An electric field drives ions from a reservoir into a glass plate, pushing the glass's own ions out at the far side. $N$ is the local fraction of entering ions, and $v$ is the mean drift speed set by the current density. The lines come from a one-dimensional drift–diffusion model with constant, illustrative mobilities; the dots check them against its full numerical solution.

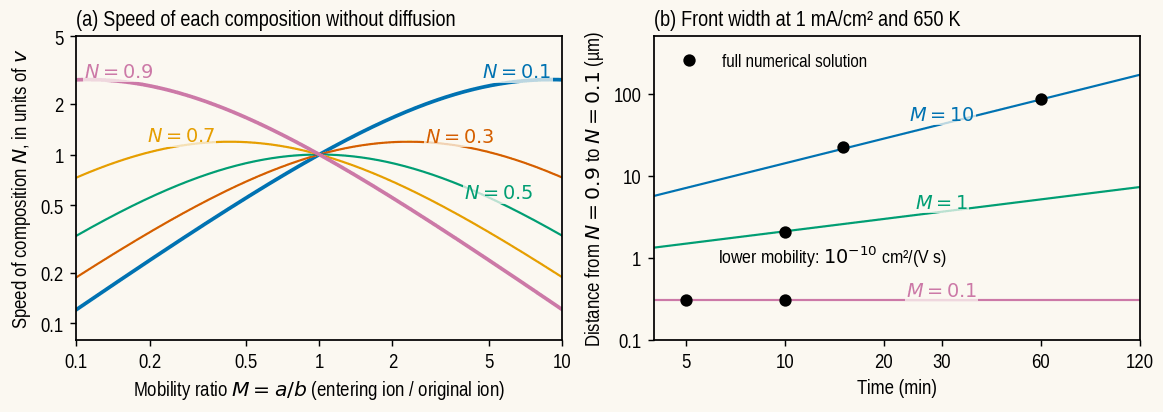

**1. In panel (b), what does a fourfold longer run do to each front?**

Start with the two dots on the $M=10$ line, at 15 and 60 minutes. The width also grows almost fourfold, so it is nearly proportional to $t$. Over the same interval the $M=1$ line only doubles, which is the $\sqrt t$ law of diffusion. The $M=0.1$ line gives the third exponent. Changing the mobility ratio therefore changes the growth law as well as the width.

**2. Can panel (a) predict the $M=10$ line in panel (b)?**

Yes. At the right edge of panel (a), subtract the height of the $N=0.9$ curve from that of the $N=0.1$ curve. This is the speed, in units of $v$, at which the two compositions separate. Here $v=8.92$ nm/s, so $vt\approx16$ µm after 30 minutes. Multiplying the two gives about 43 µm, which is where the $M=10$ line stands at that time.

At the left edge the order is reversed: the rich glass behind is faster than the poor glass ahead. The profile steepens until diffusion balances the catching up, and its width then stays constant.

**3. Double the current and halve the time, from 60 to 30 minutes. The same charge passes. Which fronts change?**

- **$M=10$:** drift sets the width, which follows $vt$. Since $v$ doubles and $t$ halves, the width stays essentially the same.
- **$M=1$:** both compositions drift together, so only diffusion widens the front, and diffusion does not depend on the current. The new width is the one already drawn at 30 minutes, smaller by $\sqrt2$.
- **$M=0.1$:** the width is a fixed multiple of the distance over which the field difference between the two pure glasses produces the thermal voltage $kT/e$. Doubling the current doubles that field difference, so the width halves to about 0.15 µm.

At fixed charge, then, a larger current sharpens a front only where diffusion helps to set its width.

**4. Run each case for 60 minutes at the original current, then reverse the current for 10 minutes. How wide are the fronts now?**

Let the plate be thick and the far reservoir supply only the original ion. Reversal changes the sign of every drift speed in panel (a), but diffusion continues to spread the profile. Each front therefore needs its own clock.

- **$M=10$:** the compositions retrace their paths. Drift has undone 10 of its 60 minutes, so read the $M=10$ line at 50 minutes: roughly 70 µm. The front has become narrower.
- **$M=1$:** diffusion does not run backwards. Its clock shows the total time, so read the $M=1$ line at 70 minutes. The front has become wider, even while moving back towards the surface.
- **$M=0.1$:** the original ion, now re-entering the exchanged layer, is the faster one. The steady front loses its stability and opens. At the left edge of panel (a), the two thick curves have the same separation as at the right edge, so the width grows at the $M=10$ rate from an almost sharp start. Read the $M=10$ line at 10 minutes: about 14 µm, over forty times the width before reversal.

The same reversal narrows a front spread by drift and broadens one that drift had kept sharp.